# Appendix: The Bobylev–Krook–Wu solution for Maxwell molecules and the filling of a high-energy tail

## 1. Premises and conventions

The gas is spatially uniform, free of external forces, and consists of structureless molecules of equal mass $m$ that collide elastically in pairs. Its number density is $N$, its mean velocity is zero, its temperature is $T$ and its pressure is $p=Nk_BT$. These quantities are constant in time.

Velocities are measured in units of $\sqrt{RT}$, where $R=k_B/m$ is the gas constant per unit mass. Time keeps its ordinary unit. The velocity distribution $f(\mathbf v,t)$ is normalised to one, so that

$$\int f\,d\mathbf v=1,\qquad \int \mathbf v f\,d\mathbf v=0,\qquad \int v^2 f\,d\mathbf v=3 .$$

For two colliding molecules with velocities $\mathbf v$ and $\mathbf w$, let $\mathbf g=\mathbf v-\mathbf w$ and $\hat{\mathbf g}=\mathbf g/|\mathbf g|$. The velocities after the collision are

$$\mathbf v'=\tfrac12(\mathbf v+\mathbf w+|\mathbf g|\mathbf n),\qquad \mathbf w'=\tfrac12(\mathbf v+\mathbf w-|\mathbf g|\mathbf n),$$

where the unit vector $\mathbf n$ is the direction of the new relative velocity.

Maxwell molecules are defined by a product of relative speed and differential cross-section that depends on the scattering angle alone. This product times $N$ is written $b(\xi)$, with $\xi=\hat{\mathbf g}\cdot\mathbf n$. It is a rate per unit solid angle, nonnegative, not identically zero, and assumed to have a finite integral over the sphere. The Boltzmann equation then reads

$$\frac{\partial f}{\partial t}=\int d\mathbf w\int d\mathbf n\; b(\hat{\mathbf g}\cdot\mathbf n)\,\bigl[f(\mathbf v')f(\mathbf w')-f(\mathbf v)f(\mathbf w)\bigr]. \tag{1}$$

The Fourier transform is defined as

$$\varphi(\mathbf k,t)=\int f(\mathbf v,t)\,e^{-i\mathbf k\cdot\mathbf v}\,d\mathbf v,\qquad \varphi(0,t)=1 .$$

## 2. The weak form

Multiply (1) by a function $\psi(\mathbf v)$ for which the integrals converge, and integrate over $\mathbf v$. In the gain term, introduce the centre-of-mass velocity $\mathbf V=(\mathbf v+\mathbf w)/2$. The change from $(\mathbf v,\mathbf w)$ to $(\mathbf V,\mathbf g)$ has a Jacobian of modulus one, so

$$d\mathbf v\,d\mathbf w\,d\mathbf n=d\mathbf V\,|\mathbf g|^2\,d|\mathbf g|\,d\hat{\mathbf g}\,d\mathbf n .$$

A collision leaves $\mathbf V$ and $|\mathbf g|$ unchanged and replaces $\hat{\mathbf g}$ by $\mathbf n$. Exchanging the names of $\hat{\mathbf g}$ and $\mathbf n$ therefore preserves both the measure and $b(\hat{\mathbf g}\cdot\mathbf n)$, while it exchanges the velocities before and after the collision. The gain term becomes an integral over $\psi(\mathbf v')f(\mathbf v)f(\mathbf w)$, and

$$\frac{d}{dt}\int f\psi\,d\mathbf v=\iint f(\mathbf v)f(\mathbf w)\int b(\hat{\mathbf g}\cdot\mathbf n)\,[\psi(\mathbf v')-\psi(\mathbf v)]\,d\mathbf n\,d\mathbf v\,d\mathbf w. \tag{2}$$

## 3. The transformed equation

Choose $\psi=e^{-i\mathbf k\cdot\mathbf v}$ with $\mathbf k\neq0$, and let $\hat{\mathbf k}=\mathbf k/|\mathbf k|$. The gain part of (2) contains

$$e^{-i\mathbf k\cdot(\mathbf v+\mathbf w)/2}\int b(\hat{\mathbf g}\cdot\mathbf n)\,e^{-i|\mathbf g||\mathbf k|\,\hat{\mathbf k}\cdot\mathbf n/2}\,d\mathbf n .$$

For any two unit vectors there is a reflection that exchanges them. It maps the sphere of directions $\mathbf n$ onto itself and preserves $d\mathbf n$. Applied to $\hat{\mathbf g}$ and $\hat{\mathbf k}$, it gives

$$\int b(\hat{\mathbf g}\cdot\mathbf n)\,e^{-i|\mathbf g||\mathbf k|\,\hat{\mathbf k}\cdot\mathbf n/2}\,d\mathbf n
=\int b(\hat{\mathbf k}\cdot\mathbf n)\,e^{-i|\mathbf k|\,\mathbf g\cdot\mathbf n/2}\,d\mathbf n. \tag{3}$$

The kernel on the right no longer depends on the molecular velocities. With $\mathbf g=\mathbf v-\mathbf w$, the complete exponent is

$$-i\,\mathbf v\cdot\frac{\mathbf k+|\mathbf k|\mathbf n}{2}-i\,\mathbf w\cdot\frac{\mathbf k-|\mathbf k|\mathbf n}{2}.$$

The integrals over $\mathbf v$ and $\mathbf w$ now separate into a product of two transforms. In the loss part, the integral of $b$ over the sphere is independent of the polar axis, so $\hat{\mathbf g}$ may be replaced by $\hat{\mathbf k}$ there too. The result is Bobylev's equation,

$$\frac{\partial\varphi}{\partial t}=\int b(\hat{\mathbf k}\cdot\mathbf n)\,\bigl[\varphi(\mathbf k_+)\varphi(\mathbf k_-)-\varphi(0)\varphi(\mathbf k)\bigr]\,d\mathbf n,\qquad \mathbf k_\pm=\frac{\mathbf k\pm|\mathbf k|\mathbf n}{2}. \tag{4}$$

## 4. A closed family of solutions

For an isotropic distribution, $\varphi$ depends on $\mathbf k$ through $s=k^2/2$. Let $s_\pm=k_\pm^2/2$ and now write $\xi=\hat{\mathbf k}\cdot\mathbf n$. Squaring $\mathbf k_\pm$ gives

$$s_\pm=\frac{s(1\pm\xi)}2,\qquad s_++s_-=s,\qquad s_+s_-=\frac{s^2(1-\xi^2)}4. \tag{5}$$

Because $s_++s_-=s$, a Gaussian factor $e^{-Ks}$ is common to both terms in the bracket of (4). This suggests the trial form

$$\varphi=e^{-Ks}(1-As),$$

with $K(t)>0$ and $A(t)$ to be found. It satisfies $\varphi(0)=1$.

The energy condition fixes $A$. For an isotropic $f$ with $\int v^2f\,d\mathbf v=3$, the expansion of the transform begins with $1-k^2/2=1-s$. The trial form begins with $1-(K+A)s$. Hence $A=1-K$ and

$$\varphi=e^{-Ks}\,[1-(1-K)s]. \tag{6}$$

The bracket in (4) becomes

$$e^{-Ks}\Bigl\{[1-(1-K)s_+][1-(1-K)s_-]-[1-(1-K)s]\Bigr\}.$$

The constant terms cancel, and the linear terms cancel by (5). What remains is

$$e^{-Ks}(1-K)^2\,s_+s_-=e^{-Ks}(1-K)^2\,\frac{s^2(1-\xi^2)}4 .$$

The time derivative of (6) is

$$\frac{\partial\varphi}{\partial t}=e^{-Ks}\frac{dK}{dt}\Bigl\{-s[1-(1-K)s]+s\Bigr\}=e^{-Ks}\frac{dK}{dt}(1-K)s^2 .$$

Both sides have the same dependence on $s$. For $K\neq1$, equation (4) is therefore satisfied for every $\mathbf k$ if

$$\frac{dK}{dt}=\lambda(1-K),\qquad \lambda=\frac14\int b(\xi)(1-\xi^2)\,d\mathbf n. \tag{7}$$

With $K(0)=K_0$ this integrates to

$$1-K=(1-K_0)e^{-\lambda t}. \tag{8}$$

For $K=1$, (6) is the transform of the Maxwell distribution and both sides of (4) vanish.

## 5. Return to velocity space

The Gaussian

$$G_K(v)=(2\pi K)^{-3/2}e^{-v^2/(2{K})}$$

has the transform $e^{-Ks}$. Since $-s\,e^{-Ks}=\partial_Ke^{-Ks}$, equation (6) is the transform of

$$f=G_K+(1-K)\frac{\partial G_K}{\partial K}. \tag{9}$$

The derivative is

$$\frac{\partial G_K}{\partial K}=G_K\left(-\frac{3}{2{K}}+\frac{v^2}{2{K}^2}\right),$$

and collecting the terms without $v^2$ gives

$$1-\frac{3(1-K)}{2{K}}=\frac{5{K}-3}{2{K}}.$$

Therefore

$$f(v,t)=\frac{e^{-v^2/(2{K})}}{(2\pi K)^{3/2}}\left[\frac{5{K}-3}{2{K}}+\frac{(1-K)v^2}{2{K}^2}\right]. \tag{10}$$

The two sides of (1) are continuous, integrable functions of velocity for this $f$. Their transforms agree, so the functions agree as well, and (10) solves (1).

A distribution must be nonnegative. At $v=0$ this requires $K\ge3/5$, and at large $v$ it requires $K\le1$. Under these two conditions both terms in the bracket of (10) are nonnegative, so the conditions are also sufficient. By (8), $K$ rises towards one from any $K_0$ with $3/5\le K_0<1$, and $f$ remains nonnegative for all $t\ge0$.

## 6. The rate in terms of the viscosity

The rate $\lambda$ can be expressed through the shear viscosity $\mu$. First consider the decay of a shear stress in a uniform gas, for a distribution that need not be isotropic. Set $\psi=v_xv_y$ in (2). Exchanging $\mathbf v$ with $\mathbf w$ and reversing $\mathbf n$ leaves $b$ unchanged and exchanges $\mathbf v'$ with $\mathbf w'$. The bracket in (2) may thus be replaced by half the change of the pair sum,

$$v'_xv'_y+w'_xw'_y-v_xv_y-w_xw_y=\tfrac12\bigl(|\mathbf g|^2n_xn_y-g_xg_y\bigr).$$

Write $\mathbf n=\xi\hat{\mathbf g}+\sqrt{1-\xi^2}\,\mathbf e$, where $\mathbf e$ is a unit vector perpendicular to $\hat{\mathbf g}$ and now $\xi=\hat{\mathbf g}\cdot\mathbf n$. On averaging over the azimuth, the terms linear in $\mathbf e$ vanish and $e_xe_y$ becomes $-\hat g_x\hat g_y/2$. Hence

$$\overline{n_xn_y}=\frac{3\xi^2-1}{2}\,\hat g_x\hat g_y. \tag{11}$$

The pair change, averaged over azimuth, is $-\tfrac34(1-\xi^2)g_xg_y$. Its integral with weight $b$ is $-3\lambda g_xg_y$ by (7). Because the mean velocity is zero, the average of $g_xg_y$ over both molecules is $2\langle v_xv_y\rangle$. Together with the factor one half from the symmetrisation this gives

$$\left.\frac{d\langle v_xv_y\rangle}{dt}\right|_{\rm coll}=-3\lambda\langle v_xv_y\rangle. \tag{12}$$

Now consider a slow shear flow $u_x=\gamma y$ with uniform $N$ and $T$, to first order in $\gamma$ in the Chapman–Enskog expansion. In this section $\mathbf C$ is the molecular velocity relative to the flow, in ordinary units, and $f_M$ is the local Maxwell distribution. The zeroth-order conservation laws leave $N$, $T$ and $\mathbf u$ steady, because $\nabla\cdot\mathbf u=0$, $(\mathbf u\cdot\nabla)\mathbf u=0$ and the pressure is uniform. The streaming term is then

$$C_y\frac{\partial f_M}{\partial y}=\frac{m\gamma}{k_BT}\,C_xC_yf_M .$$

Multiply by $NmC_xC_y$ and integrate. With $\langle C_x^2C_y^2\rangle_M=(k_BT/m)^2$, the left side gives $Nk_BT\gamma=p\gamma$. By (12), the collision side gives $-3\lambda P_{xy}$, where $P_{xy}=Nm\langle C_xC_y\rangle$. Thus $P_{xy}=-p\gamma/(3\lambda)$. Comparison with the definition $P_{xy}=-\mu\,du_x/dy$ yields

$$\lambda=\frac{p}{3\mu},\qquad 1-K=(1-K_0)\exp\!\left(-\frac{p\,t}{3\mu}\right). \tag{13}$$

Equations (10) and (13), with $3/5\le K_0<1$, are the Bobylev–Krook–Wu solution.

## 7. Population of the tail

Let $F$ be the fraction of molecules whose translational energy exceeds $E$, and let $\varepsilon=E/(k_BT)$. In the chosen units the threshold is $v^2/2=\varepsilon$. For the Gaussian $G_K$ the fraction depends on $y=\varepsilon/K$:

$$Q(y)=\operatorname{erfc}\sqrt y+\frac{2}{\sqrt\pi}\sqrt y\,e^{-y},\qquad \frac{dQ}{dy}=-\frac{2}{\sqrt\pi}\sqrt y\,e^{-y}.$$

Integration of (9) over the tail gives $F=Q+(1-K)\,\partial_KQ$. Since $\partial y/\partial K=-y/K$,

$$F(K)=\operatorname{erfc}\sqrt y+\frac{2}{\sqrt\pi}\sqrt y\,e^{-y}\left[1+\frac{(1-K)y}{K}\right],\qquad y=\frac{\varepsilon}{K}. \tag{14}$$

Differentiating $F=Q+(1-K)\partial_KQ$ cancels the first derivatives of $Q$ and leaves

$$\frac{dF}{dK}=(1-K)\frac{\partial^2Q}{\partial K^2}
=\frac{2}{\sqrt\pi}\,\frac{1-K}{K^2}\,y^{3/2}e^{-y}\left(y-\frac52\right). \tag{15}$$

If $\varepsilon>5/2$, then $y>5/2$ for every permitted $K$. The tail population then increases monotonically in time towards its Maxwell value $F(1)$.

For a high threshold, set $z=(1-K)\varepsilon$ and let $\varepsilon\to\infty$ at fixed $z$. Then $K\to1$, $y-\varepsilon=z/K\to z$ and $(1-K)y/K=z/K^2\to z$. The complementary error function vanishes relative to $\sqrt y\,e^{-y}$, so that

$$\frac{F(K)}{F(1)}\to(1+z)e^{-z}. \tag{16}$$

Let $z_h$ be the positive root of $(1+z)e^{-z}=1/2$. Equation (13) then gives the high-threshold estimate of the half-filling time,

$$t_h\simeq\frac{3\mu}{p}\ln\frac{(1-K_0)\varepsilon}{z_h}. \tag{17}$$

At fixed $K_0$, this estimate grows with the logarithm of the threshold energy.

The logarithmic growth of the half-filling time in (17) also appears in the full result (14), plotted here as $F(K)/F(1)$ against $\lambda t$ for three thresholds, with $K_0$ held at its lower limit $3/5$. Each fourfold increase of $\varepsilon$ delays the half-filling by nearly the same interval.

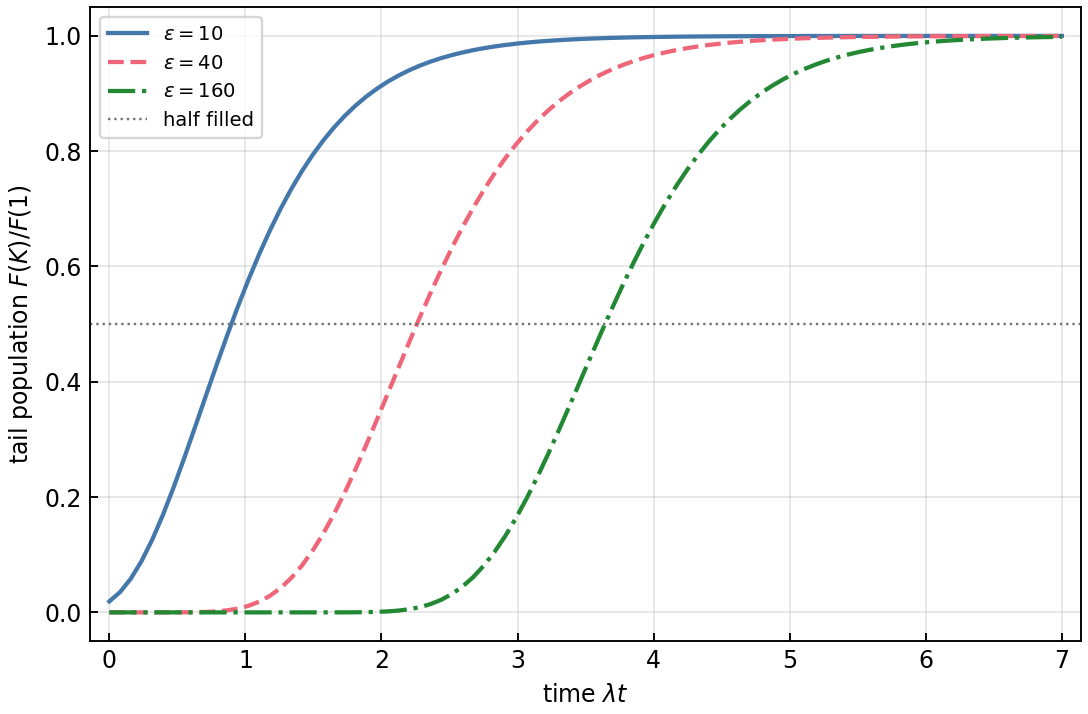

## 8. Numerical illustration: the high-energy tail at low pressure

Take a model gas of structureless Maxwell molecules with a molecular mass of 28 amu, at 10 Pa and 300 K. Its viscosity is an assumed parameter, 2 × 10⁻⁵ Pa s. The initial value $K_0=$ 0.6 is also assumed. It is the lower limit of the permitted range, where (10) is proportional to $v^2\exp[-v^2/(2K_0)]$.

The threshold $E=$ 1 eV corresponds to $\varepsilon=$ 38.7 and to a molecular speed of 2630 m/s. Since $\varepsilon>5/2$, the tail fills monotonically. The relaxation time of $1-K$ is

$$\frac1\lambda=\frac{3\mu}{p},$$

which equals 6.00 µs. At equilibrium the tail holds a fraction 1.13 × 10⁻¹⁶ of the molecules. With $N=p/(k_BT)$, this is a density of 2.72 × 10⁵ m⁻³.

Equations (13) and (14) give the following course of the filling.

| $\lambda t$ | $t$ (µs) | $K$ | $F(K)/F(1)$ |
|---|---|---|---|
| 0 | 0 | 0.6 | 3.54 × 10⁻¹⁰ |
| 1 | 6.00 | 0.8528 | 0.0119 |
| 2 | 12.0 | 0.9459 | 0.372 |
| 3 | 18.0 | 0.9801 | 0.825 |
| 4 | 24.0 | 0.9927 | 0.969 |

Solving $F(K)=F(1)/2$ with (14) gives $K=$ 0.9568. By (13), the tail of the model gas is half filled after

$$t_h=\frac{3\mu}{p}\ln\frac{1-K_0}{1-K},$$

that is, after 13.4 µs. The estimate (17), with $z_h=$ 1.68, gives 13.3 µs.